# Diffusion along a corrugated channel: limits of the Lifson–Jackson formula

## The formula

**Lecturer:** Take independent overdamped particles with a constant diffusion coefficient $D_0$ in a smooth potential $U(x)$ of period $L$, with no tilt. Write $u=U/k_BT$, let $\langle\cdot\rangle$ be the plain average over a period, and let $\mathrm E$ be the average over trajectories. The density obeys the Smoluchowski equation

$$\partial_tP=D_0\,\partial_x\!\left[e^{-u}\,\partial_x(e^{u}P)\right],$$

and we define $D_{\rm eff}=\lim_{t\to\infty}\mathrm E[\Delta x^2]/2t$.

**Student:** The force averages to zero over a period. Why shouldn't the downhill stretches repay what the uphill ones cost?

**Lecturer:** Remove the drift by a change of coordinate and see what remains. Integration by parts shows that a function $g(x)$ evolves as $d\,\mathrm E[g]/dt=\mathrm E[\mathcal Lg]$, with $\mathcal Lg=D_0e^{u}(e^{-u}g')'$. Choose $Y(x)$ with $Y'=e^u/\langle e^u\rangle$. Then $\mathcal LY=0$ and $\mathcal L(Y^2)=2D_0Y'^2$.

Start the position modulo $L$ in its stationary distribution, $e^{-u}/(L\langle e^{-u}\rangle)$. Since $Y$ has no drift, its mean square increment grows at the constant rate $2D_0\mathrm E[Y'^2]=2D_0/(\langle e^u\rangle\langle e^{-u}\rangle)$. Also, $Y$ is monotonic and gains $L$ per period, so $|\Delta Y-\Delta x|<L$. The two coordinates therefore spread alike once $t\gg L^2/2D_{\rm eff}$, which gives the Lifson–Jackson formula

$$D_{\rm eff}=\frac{D_0}{\langle e^{u}\rangle\langle e^{-u}\rangle}\le D_0. \tag{1}$$

The inequality is Cauchy–Schwarz applied to $e^{u/2}$ and $e^{-u/2}$. It is strict unless $u$ is constant, so the repayment falls short.

## Walls as a potential

**Student:** A channel has walls and no force inside. Where is $U$?

**Lecturer:** Consider a model microchannel etched in a wafer, in which a dilute process gas diffuses through a carrier at rest. The depth is constant, and reflecting walls stand at $z=\pm w(x)/2$. Assume a mean free path much shorter than every length of the channel, so that the concentration $c$ obeys the diffusion equation with coefficient $D_0$.

The Fick–Jacobs premise is that $c$ is uniform across each section. Per unit depth, the line density is then $P=wc$ and the current is $-D_0w\,\partial_x(P/w)$. That is the Smoluchowski current with $e^{-u}=w/w_g$, where $w_g$ is a reference width. Writing $F=D_{\rm eff}/D_0$, we get from (1)

$$F_{\rm FJ}=\frac1{\langle w\rangle\langle1/w\rangle}. \tag{2}$$

Choose $w=w_g\exp(-a\cos qx)$ with $q=2\pi/L$ and $a>0$. The entropic potential is $U=U_0\cos qx$ with $U_0=ak_BT$. The modified Bessel functions are $I_n(a)=\langle e^{a\cos qx}\cos nqx\rangle$, so

$$F_{\rm FJ}=\frac1{I_0(a)^2}. \tag{3}$$

**Student:** Then cooling should trap the gas behind the barriers.

**Lecturer:** This barrier is proportional to $T$, so $a$ does not change. Count dimensions. The data are $D_0$ and three lengths: $L$, $w_{\min}$ and $w_{\max}$. None of the lengths contains time, so $D_{\rm eff}$ is $D_0$ times a function of two ratios. With $r=w_{\max}/w_{\min}$ and $w_g=\sqrt{w_{\min}w_{\max}}$, take them to be

$$a=\tfrac12\ln r,\qquad \epsilon=qw_g .$$

Temperature enters through $D_0$ alone. Magnifying the whole channel leaves $D_{\rm eff}$ unchanged and multiplies diffusion times by the square of the magnification. Equation (3) contains no $\epsilon$, so we shall have to find which limit in $\epsilon$ it represents.

## Weak and strong corrugation

**Student:** Start with small $a$. I would expect a loss proportional to the barrier height.

**Lecturer:** Reversing the sign of $a$ shifts the channel by half a period, so (3) is even in $a$. Expanding the exponential gives $I_0=1+a^2/4+a^4/64+\dots$, and hence

$$F_{\rm FJ}=1-\frac{a^2}{2}+\frac{5a^4}{32}+O(a^6). \tag{4}$$

For large $a$, the integral for $I_0$ is concentrated near $\theta=qx=0$. Put $\cos\theta=1-\theta^2/2+\theta^4/24-\dots$. The Gaussian mean of $\theta^4$ is $3/a^2$, so

$$I_0=\frac{e^a}{\sqrt{2\pi a}}\left[1+\frac1{8a}+O(a^{-2})\right],$$

$$F_{\rm FJ}=2\pi a\,e^{-2a}\left[1-\frac1{4a}+O(a^{-2})\right]. \tag{5}$$

**Student:** That resembles hopping. But a random walk has a factor of one half in its diffusion coefficient. Where has it gone?

**Lecturer:** Let $k$ be the rate to one side. For a high barrier $\Delta u$ with parabolic top and bottom, Kramers' overdamped formula gives

$$k=\frac{D_0}{2\pi}\sqrt{u''_{\rm bottom}\,|u''_{\rm top}|}\;e^{-\Delta u}=\frac{2\pi aD_0}{L^2}\,e^{-2a},$$

because both curvatures have magnitude $aq^2$ and $\Delta u=2a$. Jumps of length $L$ occur at the total rate $2k$, so $\mathrm E[\Delta x^2]=2kL^2t$ and $D_{\rm eff}=kL^2$. That is the leading term of (5).

**Student:** Where does one regime hand over to the other?

**Lecturer:** Define the crossover by $F_{\rm FJ}=1/2$. Solving (3) gives $a=$ 1.23, a width ratio of 11.7. The hopping value is approached slowly, since its relative correction is $1/(2\ln r)$. On the large-$a$ side, the relative excess of $kL^2$ over the value from (3) falls to 0.1 at $a=$ 3.28, a width ratio of 710.

**Student:** At least the scaling is settled. The barrier is $\ln r$, so any channel gives $F\sim1/r$, up to logarithms.

**Lecturer:** Try the sinusoidal wall $w=\bar w(1-b\cos qx)$, with $b=(r-1)/(r+1)$. It has the same barrier. Here $\langle1/w\rangle=1/(\bar w\sqrt{1-b^2})$, so (2) gives

$$F_{\rm FJ}^{\sin}=\frac{2\sqrt r}{1+r}=\frac1{\cosh a}.$$

At small $a$ this begins as $1-a^2/2$, like (4). At large $r$ it is $2r^{-1/2}(1-1/r+\dots)$. The reason is the length of the neck: this width doubles within $q|x|\simeq\sqrt{4/r}$, whereas the exponential profile doubles within $q|x|\simeq\sqrt{2\ln2/a}$. The shortening neck of the sinusoid cancels a factor $\sqrt r$ in $\langle1/w\rangle$. The barrier height therefore does not fix the power of $r$.

The plot below shows $F_{\rm FJ}$ against $r$ for both walls, together with the hopping limit $kL^2/D_0=\pi\ln r/r$ of the exponential wall. The two walls nearly agree up to the crossover at $r=$ 11.7. Beyond it the exponential wall slowly approaches its hopping limit from below, while the sinusoidal wall, with the same barrier, falls only as $2r^{-1/2}$.

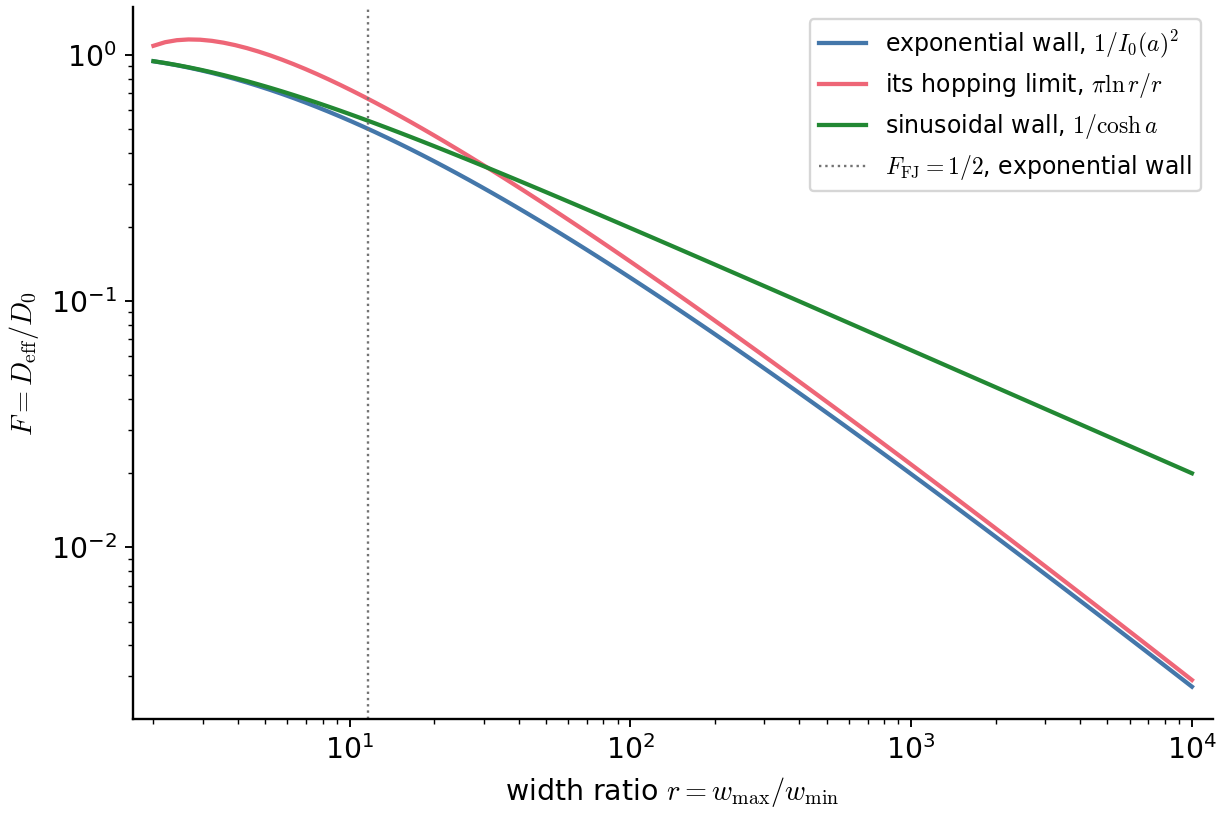

## Slender and wide channels

**Student:** You still assumed $\epsilon$ away. Why should (2) say anything about the two-dimensional problem?

**Lecturer:** Return to the exponential profile and repeat the first argument in two dimensions. Replace $Y$ by a harmonic function $\phi(x,z)$ that has zero normal derivative at the walls and gains $L$ per period. The stationary distribution is uniform, so $F$ is the area average of $|\nabla\phi|^2$. By Green's identity, the integral of $|\nabla\phi|^2$ over one cell is $LQ$, where the flux $Q=\int\partial_x\phi\,dz$ is the same through every section. Thus

$$F=\frac{Q}{\langle w\rangle},\qquad \langle w\rangle=w_gI_0(a).$$

By Dirichlet's principle, $\phi$ minimises that integral among functions gaining $L$ per period. The trial function $Y(x)$ reproduces (2), which is therefore an upper bound. For a lower bound, keep just $(\partial_x\phi)^2$ in the straight central strip of width $w_{\min}$. Cauchy–Schwarz along each line of the strip makes the integral at least $Lw_{\min}$. For every $\epsilon$, then,

$$\frac{e^{-a}}{I_0(a)}\le F\le\frac1{I_0(a)^2}. \tag{6}$$

**Student:** A bound could be far from the answer.

**Lecturer:** Let $\epsilon\to0$ at fixed $a$. A harmonic function even in $z$ expands as $\phi=f(x)-z^2f''(x)/2+\dots$, so

$$Q=wf'-\frac{w^3}{24}f'''+\dots$$

At lowest order $f'=Q/w$. One iteration gives $f'=Q\,[\,1/w+w^2(1/w)''/24\,]$. Now impose $\langle f'\rangle=1$ and integrate the second term by parts:

$$\frac1Q=\left\langle\frac1w\right\rangle+\frac1{12}\left\langle\frac{w'^2}{w}\right\rangle+\dots$$

For our profile $w'=aqw\sin qx$, and $\langle e^{-a\cos qx}\sin^2qx\rangle=I_1(a)/a$. Therefore

$$F=\frac1{I_0^2}\left[1-\frac{\epsilon^2aI_1}{12I_0}+O(\epsilon^4)\right]. \tag{7}$$

Fick–Jacobs is the limit $\epsilon\to0$, and its leading correction is quadratic.

**Student:** And if I shorten the period at fixed widths, so that $\epsilon\to\infty$?

**Lecturer:** Each wall becomes a comb. Near a neck the wall rises above its tip by $w_{\min}aq^2x^2/4$. At a height $L$ above the tip, a tooth thus has half-thickness $L\sqrt{L/(\pi^2aw_{\min})}$. When $L\ll aw_{\min}$ the teeth act as thin plates, and when also $L\ll w_{\min}$ the two combs can be treated separately.

Let $s$ be the height above the tips of the upper comb, and put $\zeta=x+is$. In the cell $0<x<L$, take $\phi=\operatorname{Re}W$ with

$$W=\frac{L}{i\pi}\operatorname{arccosh}\!\left(e^{i\pi\zeta/L}\right).$$

On the plates the argument is real and lies between $-1$ and $1$. The stream function $\operatorname{Im}W$ vanishes there, so no flux crosses them. Far below the tips, $W\to\zeta-i(L/\pi)\ln2$, so each comb adds $(L/\pi)\ln2$ to the flux of the central strip. Hence $Q\simeq w_{\min}+2(L/\pi)\ln2$, and

$$F\simeq\frac1{I_0}\left[e^{-a}+\frac{4\ln2}{\epsilon}\right]. \tag{8}$$

The limit is the lower bound in (6). It equals $w_{\min}/\langle w\rangle$, the fraction of time a molecule spends in the central strip.

Define the crossover as the point where (8) meets the Fick–Jacobs value:

$$\epsilon_\times=\frac{4\ln2}{1/I_0-e^{-a}}. \tag{9}$$

Below $\epsilon_\times$, (8) would violate the upper bound. For small $a$, $\epsilon_\times\simeq4\ln2/a$. For large $a$, the crossover lies at $qw_{\min}\simeq4\ln2/(\sqrt{2\pi a}-1)$, a condition that compares the neck width with the period.

## The order of the limits

**Student:** Now you contradict yourself. At small $a$ the comb limit gives $1-F\simeq a$, the linear loss you rejected.

**Lecturer:** The limits $a\to0$ and $\epsilon\to\infty$ do not commute. Expand in $a$ at fixed $\epsilon$, with $w\simeq w_g(1-a\cos qx)$ and

$$\phi=x+\beta\sin qx\,\cosh qz+\dots$$

The condition at the upper wall, $\partial_z\phi=(w'/2)\,\partial_x\phi$, gives $\beta=aw_g/[2\sinh(\epsilon/2)]$ at first order. Average the flux over a period:

$$Q=\langle w\rangle+2\beta\left\langle\cos qx\,\sinh\frac{qw}{2}\right\rangle+\dots$$

The second-order part of $\phi$ is periodic, so its $x$ derivative averages to zero at this order. Expanding the hyperbolic sine in $a$ leaves

$$1-F\simeq\frac{a^2\epsilon}{4}\coth\frac\epsilon2. \tag{10}$$

For small $\epsilon$ this is $(a^2/2)(1+\epsilon^2/12)$, in agreement with (4) and (7). For large $\epsilon$ it is $(a^2\epsilon/4)(1+2e^{-\epsilon})$. The two leading terms cross at $\epsilon_c=$ 2.

Expanding about a flat wall also required a small wall slope, $a\epsilon/2\ll1$. The loss $a^2\epsilon/4$ would reach the comb value $a$ at $\epsilon=4/a$, which has the same scaling as (9). A weakly corrugated channel therefore has three regimes:

| Range, for $a\ll1$ | Leading loss $1-F$ |
|---|---|
| $\epsilon\ll\epsilon_c$ | $a^2/2$ |
| $\epsilon_c\ll\epsilon\ll4/a$ | $a^2\epsilon/4$ |
| $\epsilon\gg4/a$ | $a$ |

## Numbers for the model channel

**Student:** Which regime is a particular channel in?

**Lecturer:** Take the exponential profile with widths of 5 µm and 50 µm and a period of 500 µm. Assume $D_0=$ 0.2 cm²/s for the model gas. Then $a=$ 1.15 and $\epsilon=$ 0.199.

Equation (3) gives $F_{\rm FJ}=$ 0.541, so the model has $D_{\rm eff}=$ 0.108 cm²/s. The correction in (7) lowers this by 0.19%. The long-time description applies for times well beyond $L^2/2D_{\rm eff}=$ 11.6 ms.

The channel lies below the crossover in $a$, and the hopping estimate $kL^2=$ 0.145 cm²/s exceeds the value from (3) by 34%. It also lies below the crossover in $\epsilon$, which is $\epsilon_\times=$ 6.61. Reaching that at the same widths would take a period of 15.0 µm. By (6), no period brings the model's $D_{\rm eff}$ below 0.0465 cm²/s.

**Student:** And if I keep the channel slender and change the width ratio instead?

**Lecturer:** Then (3), the leading term of (5) and the sinusoidal result give these values of $F$:

| $r$ | $a$ | Exponential wall, $1/I_0^2$ | Its hopping limit, $\pi\ln r/r$ | Sinusoidal wall, $1/\cosh a$ |
|---|---|---|---|---|
| 2 | 0.347 | 0.942 | 1.09 | 0.943 |
| 10 | 1.15 | 0.541 | 0.723 | 0.575 |
| 100 | 2.30 | 0.124 | 0.145 | 0.198 |
| 1000 | 3.45 | 0.0198 | 0.0217 | 0.0632 |

In the first row the two profiles agree to better than one percent, while the hopping value exceeds unity and so violates (1). In the last row the hopping value is within one tenth of the exponential-wall result, and the sinusoidal channel, with the same entropic barrier, has a diffusion coefficient 3.18 times as large.